## Appendix: Single-electron current step at a deck-joint grain boundary

### Model

A planar grain boundary crosses a vertical channel of area $A$ at the joint between two decks. Each adjoining grain has length $L$, ionised donor density $N$ and permittivity $\varepsilon$. The boundary holds $n$ electrons of charge $-q$, smeared into a uniform sheet. We assume one-dimensional electrostatics without gate coupling, abrupt depletion edges and nondegenerate carriers.

Neutrality gives the depletion width $w=n/(2NA)$ on each side. Integrating the field $qN(w-s)/\varepsilon$ over the distance $s$ from the boundary gives the barrier

$$E=\frac{q^2Nw^2}{2\varepsilon}=E_1n^2,\qquad E_1=\frac{q^2}{8\varepsilon NA^2}.$$

The grains remain partly depleted after another capture if $n+1<n_L=2NAL$.

For a boundary voltage much below $kT/q$, thermionic emission gives the resistance $R_b=R_0e^{E/kT}$. We take $R_0$, the remaining string resistance $R_s$ and the string voltage as independent of $n$. Let $f=R_b/(R_b+R_s)$ before capture and $\gamma=E_1/kT$. One more electron multiplies $R_b$ by $e^x$, so the current $I$ falls by the fraction

$$S=-\frac{\Delta I}{I}=\frac{f(e^x-1)}{1+f(e^x-1)},\qquad x=\gamma(2n+1).\tag{1}$$

### Dimensionless groups

With the Debye length $\lambda=\sqrt{\varepsilon kT/(q^2N)}$, the quantities $q^2/\varepsilon$, $kT$, $N$ and $A$ form two groups, $N\lambda^3$ and $A/\lambda^2$. Their product fixes $\gamma=1/[8(NA\lambda)^2]$. Thus $S$ depends on $n$, $\gamma$ and $r=R_0/R_s$.

### Limits and crossovers

**Small $x$.** For $n\ge1$, expanding (1) gives

$$S=S_0\left(1+\frac1{2n}\right)\left[1+\left(\tfrac12-f\right)x+O(x^2)\right],\tag{2}$$

where $S_0=fx_0$ and $x_0=2\gamma n$. Hence, for $n\gg1$ and $x\ll1$,

$$\frac{\Delta I}{I}\simeq-S_0=-\frac{2fE}{nkT}.\tag{3}$$

The correction linear in $x$ changes sign at $f=1/2$.

**Large $x$.** For $fe^x\gg1$ the step saturates:

$$1-S\simeq\frac{e^{-x}}{f}\left[1-\frac{1-f}{f}e^{-x}\right].$$

The crossover $S=1/2$ lies at $x=\ln(1+1/f)$.

**Resistance share.** For $u=f(e^x-1)\ll1$, $S\simeq u(1-u)$. A small step therefore does not suffice for (3), since $S/S_0\to(e^x-1)/x_0$ as $f\to0$. For $f\to1$, $S\simeq(1-e^{-x})[1-(1-f)e^{-x}]$.

**Occupancy.** An empty boundary has $x=\gamma$. With $z=re^{\gamma n^2}$, the share is $f=z/(1+z)$, so $S_0\simeq2\gamma nz(1-z)$ for $z\ll1$ and $S_0\simeq2\gamma n(1-1/z)$ for $z\gg1$. For $r<1$ these regimes meet at $n_c=\sqrt{\ln(1/r)/\gamma}$. Separately, $x$ reaches 1 at $n_x=(1/\gamma-1)/2$.

**Area, doping and temperature.** At fixed barrier,

$$x_0=\frac{A_*}{A},\qquad A_*=\frac{q}{kT}\sqrt{\frac{E}{2\varepsilon N}},$$

so at fixed $f$ and $T$, $S_0\propto A^{-1}N^{-1/2}$; the linear regime requires $A\gg A_*$. At fixed $n$ and $E_1$, $x=T_*/T$ with $kT_*=E_1(2n+1)$.

### Numbers for a model joint

Assume an annular channel of outer diameter 80 nm and thickness 10 nm, with $L$ = 30 nm, $N$ = 10¹⁸ cm⁻³, relative permittivity 12 and $r$ = 0.01. At 300 K this model has $A$ = 2200 nm² and $\gamma$ = 0.00151.

| $n$ | $E$ (meV) | $f$ | $S_0$ (%) | $S$ from (2) (%) | $S$ from (1) (%) |
|---|---|---|---|---|---|
| 40 | 62.4 | 0.100 | 1.21 | 1.29 | 1.29 |
| 55 | 118 | 0.489 | 8.11 | 8.20 | 8.18 |
| 80 | 249 | 0.994 | 24.0 | 21.2 | 21.4 |

Equation (3) underestimates the first step and overestimates the last; (2) matches (1) to a relative error below 2% in each row. For the middle row, $A_*$ = 365 nm² and $T_*$ = 50.2 K.

The characteristic occupancies are $n_c$ = 55.3, $n_L$ = 132 and $n_x$ = 331. Since $n_c<n_L<n_x$, this joint comes to dominate the string resistance before its grains deplete fully, and $x$ stays below 1 throughout the partly depleted range.

Compared with the full step (1), the expansion (2) stays close across the partly depleted range, whereas $S_0$ from (3) is slightly too small below $n_c$ and increasingly too large well above it. The figure shows all three against $n$ for the model joint, with $\gamma$ = 0.00151 and $r$ = 0.01 held fixed. The step rises most steeply near $n_c$, where the boundary takes over the string resistance; once $f$ is close to 1, $S_0$ follows the line $2\gamma n$ while $S$ bends below it as $1-e^{-x}$.

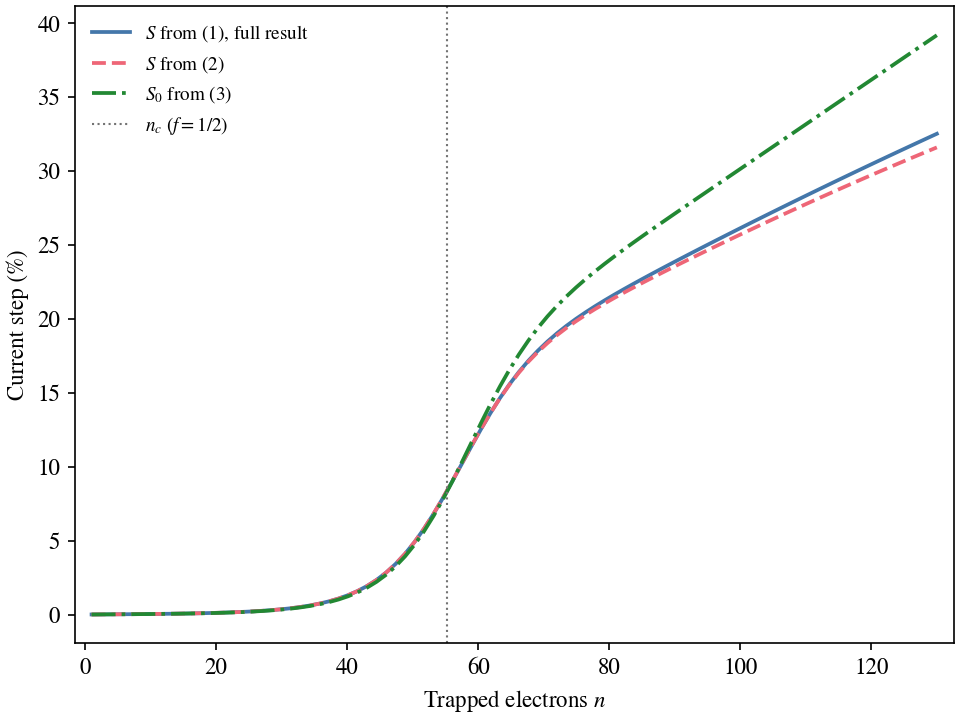

